# CORPSE cancellation of a static detuning error in a Si/SiGe spin qubit

## Problem

One electron spin sits in a model Si/SiGe quantum dot made with natural silicon. The $^{29}$Si nuclei add a slow magnetic field along the static field. This field shifts the spin frequency by an unknown amount $D$, in rad/s, which is constant during one gate and differs from run to run. Over many runs $D$ has a Gaussian distribution with zero mean and standard deviation $\sigma$.

The data are:

- A resonant square pulse turns the spin by $\pi$ in $t_\pi$ = 100 ns.
- The Ramsey envelope, taken with the same distribution of $D$, falls to $1/e$ at $T_2^*$ = 1000 ns.
- The electron g-factor is assumed to be $g$ = 2.
- The microwave phase can be switched by $\pi$ in zero time, and the drive amplitude is the same in all pulses.

Replace a rotation $\theta$ about $+x$ by three pulses about $+x$, $-x$ and $+x$.

1. Find the Rabi frequency $W$, the spread $\sigma$, the ratio $r=\sigma/W$ and the rms nuclear field.
2. Find pulse angles for which the propagator has no error of first order in $D/W$. Give the angles and durations for $\theta=\pi/2$ and $\theta=\pi$.
3. For $\theta=\pi$, find the mean gate error of the plain pulse and of the three-pulse sequence.

## Solution

### Hamiltonian and conventions

In the laboratory frame the spin has the Hamiltonian

$$\frac{H_{\rm lab}}{\hbar}=\frac{\omega_0}{2}\sigma_z+W\cos(\omega t+\chi)\,\sigma_x .$$

Go to the frame that rotates at the drive frequency $\omega$ and drop the terms that oscillate at $2\omega$ (the rotating-wave approximation). With $D=\omega_0-\omega$ this leaves

$$\frac{H}{\hbar}=\frac{D}{2}\sigma_z+\frac{W}{2}\left(\cos\chi\,\sigma_x+\sin\chi\,\sigma_y\right).$$

The phase $\chi=0$ drives about $+x$, and $\chi=\pi$ drives about $-x$. The drive is tuned to the mean spin frequency, so $D$ is the nuclear shift alone. A rotation by $\theta$ about $+x$ is $V=e^{-i\theta\sigma_x/2}$. A pulse of nominal angle $\theta_j$ lasts $\theta_j/W$.

For a propagator $U$ the gate error is defined as

$$e=1-\left|\tfrac12\operatorname{tr}(V^\dagger U)\right|^2 .$$

It is zero when $U$ equals $V$ up to a phase.

### Part 1: size of the detuning

The resonant $\pi$ pulse gives

$$W=\frac{\pi}{t_\pi},$$

which is 3.14 × 10⁷ rad/s.

In a Ramsey experiment the phase after a time $t$ is $Dt$. Its Gaussian average is

$$\langle\cos Dt\rangle=e^{-\sigma^2t^2/2}.$$

This equals $1/e$ at $t=T_2^*$, so

$$\sigma=\frac{\sqrt2}{T_2^*},$$

which is 1.41 × 10⁶ rad/s. The ratio is $r=\sigma/W$ = 0.0450. The rms nuclear field follows from $\hbar\sigma=g\mu_B B_{\rm rms}$ and is 0.00804 mT for the assumed g-factor.

### Part 2: pulse angles

**The first-order error.** Let $s=Wt$ be the scaled time and $x=D/W$ the scaled detuning. Let $\varphi(s)$ be the net angle about $+x$ that the drive has produced so far. It grows at unit rate in a $+x$ pulse and falls at unit rate in a $-x$ pulse. Without detuning the propagator is $U_0=e^{-i\varphi\sigma_x/2}$.

In the frame that follows this ideal motion, the detuning operator is

$$U_0^\dagger\sigma_zU_0=\sigma_z\cos\varphi+\sigma_y\sin\varphi .$$

To first order in $x$ the full propagator is therefore

$$U=V\left[1-\frac{ix}{2}\left(\sigma_z\operatorname{Re}J+\sigma_y\operatorname{Im}J\right)\right],\qquad J=\int e^{i\varphi(s)}\,ds .$$

The first-order error vanishes when $J=0$.

For a plain pulse $\varphi=s$, and

$$J=\int_0^\theta e^{is}ds=2\sin\frac{\theta}{2}\,e^{i\theta/2}.$$

This is not zero for $0<\theta<2\pi$. The squared length of the error vector in the bracket gives $e=x^2|J|^2/4=x^2\sin^2(\theta/2)$ to lowest order.

**Three pulses.** Call the angles $\theta_1,\theta_2,\theta_3$. The net angle must be the target:

$$\theta_1-\theta_2+\theta_3=\theta .$$

Try equal outer angles $\theta/2-k$ and a middle angle $-2k$. Their signed sum is $\theta$ for every $k$. For $k>0$ the middle angle is negative and cannot be a duration, so add $2\pi$ to it. Adding $2\pi$ to the first angle as well restores the signed sum:

$$\theta_1=2\pi+\frac{\theta}{2}-k,\qquad \theta_2=2\pi-2k,\qquad \theta_3=\frac{\theta}{2}-k .$$

During these pulses $\varphi$ rises from 0 to $\theta_1$, falls to $\theta_1-\theta_2=\theta/2+k$, and then moves up to $\theta$. Integrating each piece gives

$$J=\frac1i\left[2e^{i\theta_1}-2e^{i(\theta_1-\theta_2)}+e^{i\theta}-1\right].$$

Since $e^{i\theta_1}=e^{i(\theta/2-k)}$, a factor $e^{i\theta/2}$ can be taken out:

$$J=2e^{i\theta/2}\left(\sin\frac{\theta}{2}-2\sin k\right).$$

The condition $J=0$ is met by

$$\boxed{k=\arcsin\left(\tfrac12\sin\frac{\theta}{2}\right)}$$

This is the CORPSE sequence. For $0<\theta<2\pi$ the angle $k$ lies between 0 and $\pi/6$. It is also smaller than $\theta/2$: for $\theta\le\pi$ because $\sin k<\sin(\theta/2)$, and for $\theta>\pi$ because $\theta/2>\pi/2$. All three durations are then positive.

**Values.** Each duration is $\theta_j/W=(\theta_j/\pi)\,t_\pi$.

| Pulse | Axis | Angle for $\theta=\pi/2$ (degrees) | Duration (ns) | Angle for $\theta=\pi$ (degrees) | Duration (ns) |
|---|---|---|---|---|---|
| 1 | $+x$ | 384.3 | 213.5 | 420.0 | 233.3 |
| 2 | $-x$ | 318.6 | 177.0 | 300.0 | 166.7 |
| 3 | $+x$ | 24.3 | 13.5 | 60.0 | 33.3 |

For $\theta=\pi$ the three angles are $7\pi/3$, $5\pi/3$ and $\pi/3$. The sequence lasts $13/3$ times as long as the plain pulse, or 433 ns. The detuning must stay constant over this longer time.

### Part 3: mean error of the $\pi$ gate

The first-order term is gone, so the remaining error needs the higher orders. For square pulses the propagator can be multiplied out without an expansion.

**Propagator of each pulse.** Set $q=\sqrt{1+x^2}$ and $\alpha_j=q\theta_j/2$. A pulse about $\pm x$ with detuning has the propagator

$$R_\pm(\alpha)=\cos\alpha-i\sin\alpha\,N_\pm,\qquad N_\pm=\frac{\pm\sigma_x+x\sigma_z}{q},\qquad N_\pm^2=1 .$$

The plain $\pi$ pulse is $R_+(q\pi/2)$. Its target is $V=-i\sigma_x$, so $\tfrac12\operatorname{tr}(V^\dagger U)$ is the number $u$ in the term $-iu\sigma_x$ of $U$. This gives

$$e_{\rm plain}=1-\frac{\sin^2(\pi q/2)}{q^2}.$$

**Product of the three pulses.** The sequence is $U=R_+(\alpha_3)R_-(\alpha_2)R_+(\alpha_1)$. Split the middle axis into a part along $N_+$ and a part $M$ that anticommutes with $N_+$:

$$N_-=pN_++M,\qquad p=\frac{x^2-1}{q^2}.$$

The $\sigma_x$ coefficient of $M$ is $-(1+p)/q=-2x^2/q^3$. Anticommutation gives $MR_+(\alpha_1)=R_+(-\alpha_1)M$. With $A=\alpha_1+\alpha_3$ the product becomes

$$U=\cos\alpha_2\,R_+(A)-i\sin\alpha_2\left[pN_+R_+(A)+R_+(\alpha_3-\alpha_1)M\right].$$

The product $N_+M$ is proportional to $\sigma_y$, because both axes lie in the $xz$ plane and are perpendicular. It adds nothing to the $\sigma_x$ term. Collecting that term and using $p=-1+2x^2/q^2$ gives

$$u=\frac1q\left\{\sin(A-\alpha_2)+\frac{2x^2}{q^2}\sin\alpha_2\left[\cos A-\cos(\alpha_3-\alpha_1)\right]\right\}.$$

For $\theta=\pi$ the angles are $A=4\pi q/3$, $\alpha_2=5\pi q/6$ and $\alpha_3-\alpha_1=-\pi q$. Hence

$$u=\frac1q\left\{\sin\frac{\pi q}{2}+\frac{2x^2}{q^2}\sin\frac{5\pi q}{6}\left[\cos\frac{4\pi q}{3}-\cos\pi q\right]\right\},\qquad e_{\rm C}=1-u^2 .$$

**Behaviour at small detuning.** Put $y=x^2$ and $q=1+\delta$, where $\delta=y/2-y^2/8+\dots$ The two parts of the brace expand as

$$\sin\frac{\pi q}{2}=1-\frac{\pi^2\delta^2}{8}+\dots$$

$$\sin\frac{5\pi q}{6}\left[\cos\frac{4\pi q}{3}-\cos\pi q\right]=\frac14+\frac{\sqrt3\,\pi}{8}\delta-\frac{91\pi^2}{96}\delta^2+\dots$$

Multiply the second line by $2y/(1+y)$, add the first, and collect powers of $y$:

$$qu=1+\frac y2+n_2y^2+n_3y^3+\dots$$

$$n_2=-\frac{\pi^2}{32}+\frac{\sqrt3\,\pi}{8}-\frac12,\qquad n_3=-\frac{11\pi^2}{24}-\frac{5\sqrt3\,\pi}{32}+\frac12 .$$

Squaring and dividing by $q^2=1+y$ removes the term linear in $y$, which confirms the cancellation. What remains is

$$e_{\rm C}=c_4x^4+c_6x^6+\dots,\qquad c_4=\frac{(2\sqrt3-\pi)^2}{16},\qquad c_6=\frac14+n_2-2n_3 .$$

The coefficients are $c_4$ = 0.00650 and $c_6$ = 9.87. The two terms are equal at $|x|=\sqrt{c_4/c_6}$ = 0.0257. The ratio $r$ of this dot is larger, so an estimate that stops at $x^4$ misses the larger term here.

The scaled detuning $x=D/W$ is varied in the plot, which shows the closed formulas for $e_{\rm plain}$ and $e_{\rm C}$ at the fixed target angle $\theta=\pi$, together with the term $c_4x^4$ alone. The CORPSE error stays below that of the plain pulse over the whole range shown. It follows $c_4x^4$ only at the smallest detunings and already lies well above it at the marked value $x=r$ = 0.0450.

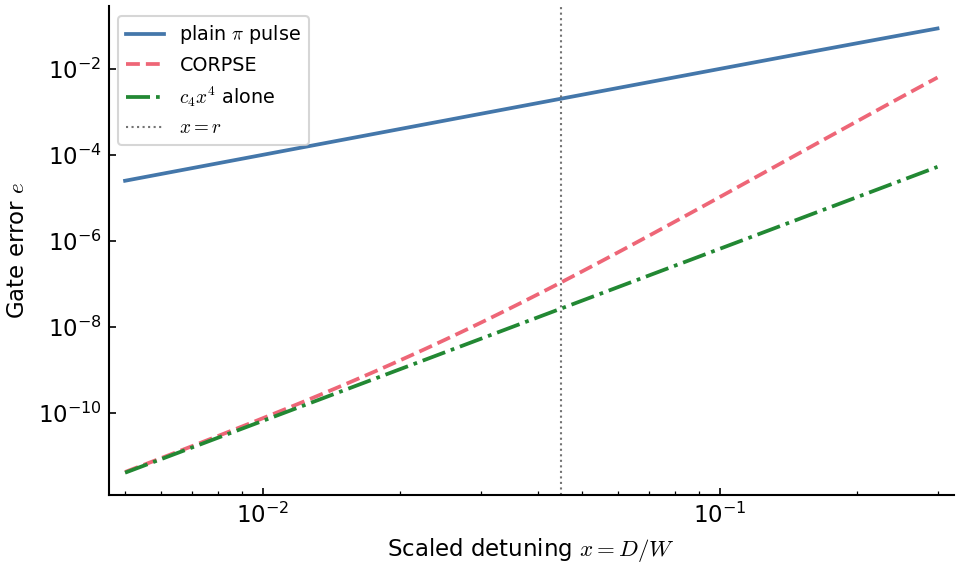

**Errors at fixed detuning.** The closed formulas for $e_{\rm plain}$ and $e_{\rm C}$ give:

| Detuning | Plain $\pi$ pulse | CORPSE $\pi$ gate |
|---|---|---|
| $D=\sigma$ | 0.00202 | 1.09 × 10⁻⁷ |
| $D=2\sigma$ | 0.00808 | 5.62 × 10⁻⁶ |
| $D=3\sigma$ | 0.0181 | 6.04 × 10⁻⁵ |

**Average over the nuclear field.** Write $D=\sigma v$, so that $x=rv$. The mean error is

$$\langle e\rangle=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e(rv)\,e^{-v^2/2}\,dv .$$

The integral is evaluated numerically for $|v|\le8$. Since $e\le1$, the omitted part is at most 1.2 × 10⁻¹⁵. The results are:

- plain pulse: $\langle e_{\rm plain}\rangle$ = 0.00202
- CORPSE: $\langle e_{\rm C}\rangle$ = 1.29 × 10⁻⁶

The mean error falls by a factor of 1570.

**Check by series.** The Gaussian moments are $\langle v^2\rangle=1$, $\langle v^4\rangle=3$ and $\langle v^6\rangle=15$. They give

$$\langle e_{\rm plain}\rangle\approx r^2,\qquad \langle e_{\rm C}\rangle\approx3c_4r^4+15c_6r^6 .$$

The values are 0.00203 and 1.31 × 10⁻⁶. The first agrees with the integral within 1 percent, and the second within 5 percent.

### What the result means for the drive

A plain pulse could also reach the CORPSE error if it were faster. Its lowest-order mean error is $\sigma^2/W^2$, so it would need $W=\sigma/\sqrt{\langle e_{\rm C}\rangle}$. Its duration would be

$$t=\frac{\pi\sqrt{\langle e_{\rm C}\rangle}}{\sigma},$$

which is 2.52 ns instead of 100 ns. CORPSE reaches the same mean error at the given drive amplitude and pays with a longer gate.

The sequence does not correct an amplitude error. If $W$ becomes $W(1+\epsilon)$ at $D=0$, all three pulses commute and the net angle is

$$(1+\epsilon)(\theta_1-\theta_2+\theta_3)=(1+\epsilon)\theta .$$

This is the angle error of the plain pulse. At $D=0$ a given relative amplitude error therefore causes the same gate error as in the plain pulse.

## Answer

For this model dot $r$ = 0.0450. The angles $2\pi+\theta/2-k$, $2\pi-2k$ and $\theta/2-k$ about $+x$, $-x$ and $+x$, with $\sin k=\tfrac12\sin(\theta/2)$, remove the first-order detuning error. For the $\pi$ gate the mean error drops from 0.00202 to 1.29 × 10⁻⁶, while the duration grows from 100 ns to 433 ns.